\section*{Stress-lowered barrier for kink-pair formation}

\subsection*{Problem 1: the energy of a kink pair under stress}

\textbf{Lecturer:} A straight dislocation with Burgers vector of length $b$ lies in a valley of the lattice potential. The next valley of the glide plane is a distance $a$ away. A stretch of length $x$ has moved into that next valley, so two kinks of height $a$ bound it. The resolved shear stress $\tau>0$ pushes the line forward. Find the energy $E(x)$ relative to the straight line.

\textbf{Student:} Is the stress an energy at all? I would call it a force.

\textbf{Lecturer:} We count the energy of the crystal together with its loading device, which falls by the work the stress does. The Peach--Koehler glide force per length is $\tau b$. It acts on a length $x$ over a distance $a$, so the work is $\tau b a x$.

\textbf{Student:} The kinks are pieces of line too. Don't they receive work of their own?

\textbf{Lecturer:} The force on one kink, which has length $a$, is $\tau b a$ and points along the dislocation, away from the other kink. Widening the pair by $dx$ therefore does the work $\tau b a\,dx$. This is the same swept area $a\,dx$, so it is counted once.

\textbf{Student:} And the stretch in the new valley costs nothing?

\textbf{Lecturer:} The lattice repeats from valley to valley, so the core energy per length is the same in both. What remains is the self-energy $F_k$ of each kink and an interaction $W(x)$, defined to vanish as $x\to\infty$:
\begin{equation}
E(x)=2F_k+W(x)-\tau b a x .
\label{eq:landscape}
\end{equation}

\subsection*{Problem 2: what the displaced screw stretch contributes}

\textbf{Lecturer:} Now let the line be a screw along $x_1$, with glide plane $x_3=0$ and sharp kinks along $x_2$. The medium is infinite, linear and isotropic, with shear modulus $\mu$ and Poisson ratio $\nu$. The elastic energy of a dislocation loop is
\begin{equation}
U=\frac{\mu}{8\pi}\oint\!\!\oint\frac{(\mathbf b\cdot d\mathbf l)(\mathbf b\cdot d\mathbf l')}{R}
+\frac{\mu}{8\pi(1-\nu)}\oint\!\!\oint(\mathbf b\times d\mathbf l)\cdot\mathbf T\cdot(\mathbf b\times d\mathbf l'),
\label{eq:loop}
\end{equation}
with $T_{ij}=\partial^2R/\partial x_i\partial x_j$ and $R$ the distance between the two line elements. Find how the first term changes when the kink pair forms.

\textbf{Student:} Our line is infinite, and you hand me a formula for closed loops.

\textbf{Lecturer:} Close the line by a return path at distance $D$. Shifting a stretch $x$ by $a$ changes its interaction with each unit length of that path by an amount of order $ax/D^2$. The path length is of order $D$, so the total change is of order $ax/D$ and vanishes as $D\to\infty$.

\textbf{Student:} Then which pairs of elements matter in the first term?

\textbf{Lecturer:} The kinks are perpendicular to $\mathbf b$, so $\mathbf b\cdot d\mathbf l=0$ on them. Two elements in the same valley keep their distance. Only pairs with one element in the shifted stretch and one outside it change: $1/s$ becomes $1/\sqrt{s^2+a^2}$, where $s$ is their separation along $x_1$. For the outside half-line on one side, let $u$ be the distance from the shifted element to the kink on that side. The change of the double integral is
\begin{equation}
J(x)=\int_0^x du\int_u^\infty ds\left[\frac{1}{\sqrt{s^2+a^2}}-\frac1s\right].
\end{equation}
The inner integral equals $\ln(2u/a)-\operatorname{arsinh}(u/a)$. Integrating over $u$ gives
\begin{equation}
J(x)=x\left[\ln\frac{2x}{a}-\operatorname{arsinh}\frac{x}{a}\right]+\sqrt{x^2+a^2}-x-a .
\end{equation}

\textbf{Student:} I can't read an interaction law out of that.

\textbf{Lecturer:} Put $q=a/x$ and use $\operatorname{arsinh}(1/q)=\ln[(1+\sqrt{1+q^2})/q]$. Then
\begin{equation}
J=-a+x\,g(q),\qquad
g(q)=\ln\frac{2}{1+\sqrt{1+q^2}}+\sqrt{1+q^2}-1 .
\label{eq:g}
\end{equation}
For small $q$ the logarithm gives $-q^2/4$ and the root gives $+q^2/2$, so $g=q^2/4+O(q^4)$. There are two outside half-lines, and the double integral counts each pair of elements twice. The change of the first term in (\ref{eq:loop}) is therefore
\begin{equation}
\frac{\mu b^2}{8\pi}\,4J=-\frac{\mu b^2a}{2\pi}+\frac{\mu b^2}{2\pi}\,x\,g(q)
\;\longrightarrow\;-\frac{\mu b^2a}{2\pi}+\frac{\mu b^2a^2}{8\pi x}
\qquad(x\gg a).
\label{eq:screwpart}
\end{equation}

\textbf{Student:} The $1/x$ term is positive. That is a repulsion, and you promised me attracting kinks.

\textbf{Lecturer:} This part does repel. The constant does not depend on $x$ and belongs to $2F_k$. The second term of (\ref{eq:loop}) has yet to be added, and it decides the sign.

\subsection*{Problem 3: what the kinks contribute, and the constant $C$}

\textbf{Lecturer:} Evaluate the second term of (\ref{eq:loop}) for the two kinks. Show that for $x\gg a$ the full interaction is $W=-C/x$, and find $C$.

\textbf{Student:} The screw parts should appear here as well.

\textbf{Lecturer:} They are parallel to $\mathbf b$, so $\mathbf b\times d\mathbf l=0$ on them. On the kinks, $\mathbf b\times d\mathbf l=\pm b\,dx_2\,\hat{\mathbf e}_3$, with opposite signs because one kink leads up to the new valley and the other leads back. We need $T_{33}$ in the glide plane. From $R=\sqrt{x_1^2+x_2^2+x_3^2}$,
\begin{equation}
T_{33}=\frac1R-\frac{x_3^2}{R^3}=\frac1R\qquad(x_3=0).
\end{equation}
The double integral over the two kinks is
\begin{equation}
K(x)=\int_0^a\!dy\int_0^a\!dy'\,\frac{1}{\sqrt{x^2+(y-y')^2}}=x\,h(q),
\end{equation}
\begin{equation}
h(q)=2\left[q\operatorname{arsinh}q-\sqrt{1+q^2}+1\right]=q^2+O(q^4).
\end{equation}

\textbf{Student:} What about one kink with itself? There $R$ goes to zero.

\textbf{Lecturer:} That integral needs a core cutoff, but it does not contain $x$. It goes into $F_k$, which also holds the core energy of crossing from valley to valley. The mutual term carries a minus sign from the opposite directions and a factor 2 from the two orderings. With the $x$-dependent part of (\ref{eq:screwpart}),
\begin{equation}
W(x)=\frac{\mu b^2x}{2\pi}\left[g(q)-\frac{h(q)}{2(1-\nu)}\right].
\label{eq:fullW}
\end{equation}
For $x\gg a$ the bracket becomes
\begin{equation}
q^2\left[\frac14-\frac{1}{2(1-\nu)}\right]=-\frac{q^2}{4}\,\frac{1+\nu}{1-\nu},
\end{equation}
and hence
\begin{equation}
W(x)=-\frac{C}{x},\qquad
C=\frac{\mu b^2a^2}{8\pi}\,\frac{1+\nu}{1-\nu}.
\label{eq:C}
\end{equation}

\textbf{Student:} So the attraction wins for every $\nu$?

\textbf{Lecturer:} For $0\le\nu\le1/2$ both $1+\nu$ and $1-\nu$ are positive, so $C>0$ and the kinks of a screw attract.

\subsection*{Problem 4: the saddle and the barrier}

\textbf{Lecturer:} Insert (\ref{eq:C}) into (\ref{eq:landscape}). Find the separation $x^*$ at which the energy is stationary, show that it is a maximum, and find the barrier $E^*$.

\textbf{Student:} The attraction pulls the kinks together and the stress pulls them apart. I set the two forces equal:
\begin{equation}
\frac{dE}{dx}=\frac{C}{x^2}-\tau b a=0
\quad\Longrightarrow\quad
x^*=\sqrt{\frac{C}{\tau b a}} .
\label{eq:xstar}
\end{equation}
But a balance of forces could just as well be a resting place.

\textbf{Lecturer:} The second derivative is $-2C/x^3<0$, so it is a maximum. A narrower pair is drawn back together and a wider one is driven apart. At $x^*$ the two energies are equal,
\begin{equation}
\frac{C}{x^*}=\tau b a x^*=\sqrt{C\tau b a},
\end{equation}
and both lower the energy:
\begin{equation}
E^*=2F_k-2\sqrt{C\tau b a}.
\label{eq:barrier}
\end{equation}

\textbf{Student:} I object to the starting point. As $x\to0$, your energy goes to minus infinity, so the barrier measured from there is infinite.

\textbf{Lecturer:} Equation (\ref{eq:C}) was derived for $x\gg a$, so that limit lies outside its premises. The starting point is the straight line, whose energy is zero by definition. To call $E^*$ the barrier we use two further premises. At separations comparable with $a$, the energy of the nascent pair stays below $E^*$. And the kinks glide along the line without a lattice barrier of their own, so that $x$ is a smooth coordinate.

\subsection*{Problem 5: how the barrier responds to stress}

\textbf{Lecturer:} With $F_k$ and $C$ independent of stress, find the activation volume $V^*=-dE^*/d\tau$. Then find the stress $\tau_0$ at which (\ref{eq:barrier}) gives zero, and the separation $x^*$ there.

\textbf{Student:} If I apply four times the stress, do I get four times the lowering?

\textbf{Lecturer:} The lowering goes as $\sqrt\tau$, so you get twice the lowering. Differentiation gives
\begin{equation}
V^*=\sqrt{\frac{C b a}{\tau}}=b\,a\,x^* .
\end{equation}
This is $b$ times the area swept up to the saddle. At a higher stress the saddle lies at a smaller swept area, since $x^*$ shrinks as $1/\sqrt\tau$, so each further equal increment of stress lowers the barrier by less.

\textbf{Student:} At some stress the barrier still reaches zero. Does the line then glide without any thermal help?

\textbf{Lecturer:} Setting $E^*=0$ gives
\begin{equation}
\tau_0=\frac{F_k^2}{C b a},\qquad x^*(\tau_0)=\frac{C}{F_k}.
\end{equation}
Before you draw that conclusion, compare $C/F_k$ with $a$. The formula rests on $x^*\gg a$, and the numbers of the next problem settle whether $\tau_0$ meets that condition.

\subsection*{Problem 6: a wafer during annealing}

\textbf{Lecturer:} Take a model wafer that stands in for a GaAs wafer during annealing. It has a zinc-blende lattice, the structure listed for GaAs in compiled values (Rakita 2019), and a (001) surface. The temperature is 900 K, and the equibiaxial tensile stress in the wafer plane is $\sigma=$ 25 MPa. The assumed parameters are $\mu=$ 30 GPa, $\nu=$ 0.25, $b=$ 0.4 nm and $F_k=$ 0.6 eV. An undissociated screw with Burgers vector along $[10\bar1]$ glides on (111), far from the surfaces compared with $x^*$. Find $\tau$, $x^*$ and $E^*$, and the effect of raising $\sigma$ fourfold.

\textbf{Student:} You left out $a$.

\textbf{Lecturer:} The shortest lattice translations in a (111) plane form a triangular net of side $b$. Its rows are spaced $b\sqrt3/2$ apart, and the model puts one valley on each row, so $a=$ 0.346 nm.

\textbf{Student:} And the stress lies in the wafer plane, while the glide plane is tilted. Can I just use $\sigma$ for $\tau$?

\textbf{Lecturer:} You need the component that acts on the glide plane along $\mathbf b$. With $\hat{\mathbf m}=(1,1,1)/\sqrt3$, $\hat{\mathbf s}=(1,0,-1)/\sqrt2$ and the stress tensor $\sigma\,\mathrm{diag}(1,1,0)$,
\begin{equation}
\tau=\hat{\mathbf s}\cdot\boldsymbol\sigma\cdot\hat{\mathbf m}=\frac{\sigma}{\sqrt6},
\end{equation}
which is 10.2 MPa. Equation (\ref{eq:C}) gives $C=$ 0.238 eV\,nm.

\textbf{Student:} Then (\ref{eq:xstar}) gives $x^*=$ 5.20 nm. The lowering $2\sqrt{C\tau b a}$ is 0.0917 eV, and from $2F_k=$ 1.20 eV the barrier comes down to $E^*=$ 1.11 eV. But is $x^*$ large enough for the $1/x$ law?

\textbf{Lecturer:} It is more than ten times $a$. For a direct test, put the full sharp-kink interaction (\ref{eq:fullW}) into (\ref{eq:landscape}) and locate the maximum numerically. The lowering then differs from $2\sqrt{C\tau b a}$ by a fraction of 1.3 × 10⁻⁴.

\textbf{Student:} And the stress $\tau_0$ that wipes out the barrier?

\textbf{Lecturer:} The formula puts it at 1.75 GPa, with $x^*=C/F_k=$ 0.397 nm. That is less than $2a$, so the premise $x^*\gg a$ is broken there. Equation (\ref{eq:barrier}) therefore does not establish glide without thermal help at $\tau_0$.

\textbf{Student:} A lowering of 0.0917 eV looks feeble beside 1.20 eV. Why should the annealing engineer care?

\textbf{Lecturer:} Compare it with $k_BT=$ 0.0776 eV. Raising $\sigma$ fourfold, to 100 MPa, doubles the lowering and takes the barrier to 1.02 eV. If the rate of pair formation is a stress-independent prefactor times $\exp(-E^*/k_BT)$, it grows by the factor
\begin{equation}
\frac{\exp[-E^*(4\tau)/k_BT]}{\exp[-E^*(\tau)/k_BT]}
=\exp\!\left(\frac{2\sqrt{C\tau b a}}{k_BT}\right),
\end{equation}
which is 3.26 in this model wafer. The self-energies $2F_k$ cancel in this ratio, so the assumed value of $F_k$ does not affect it.

The energy $E(x)$ of the kink pair, with $W=-C/x$, is plotted against the separation $x$ for $\sigma=$ 25 MPa and 100 MPa, with $\mu=$ 30 GPa, $\nu=$ 0.25, $b=$ 0.4 nm and $F_k=$ 0.6 eV held fixed. At the higher stress the maximum is lower and lies at half the separation, 2.60 nm instead of 5.20 nm.

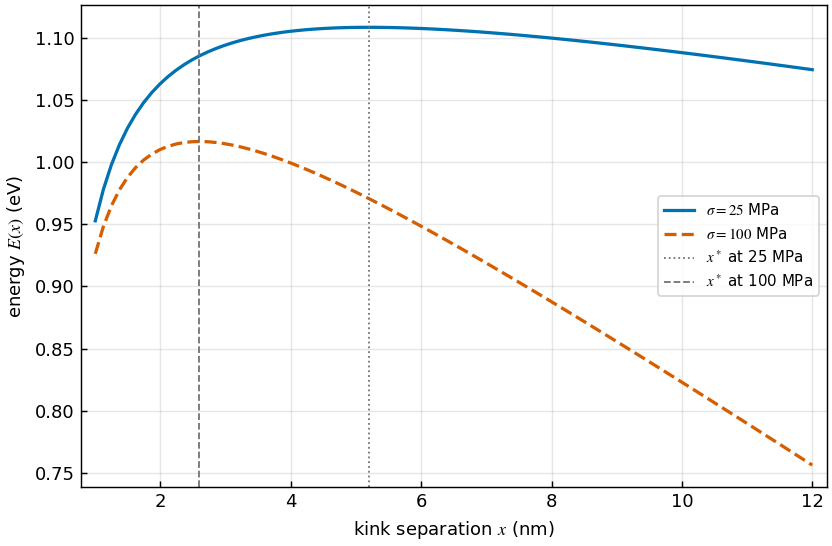

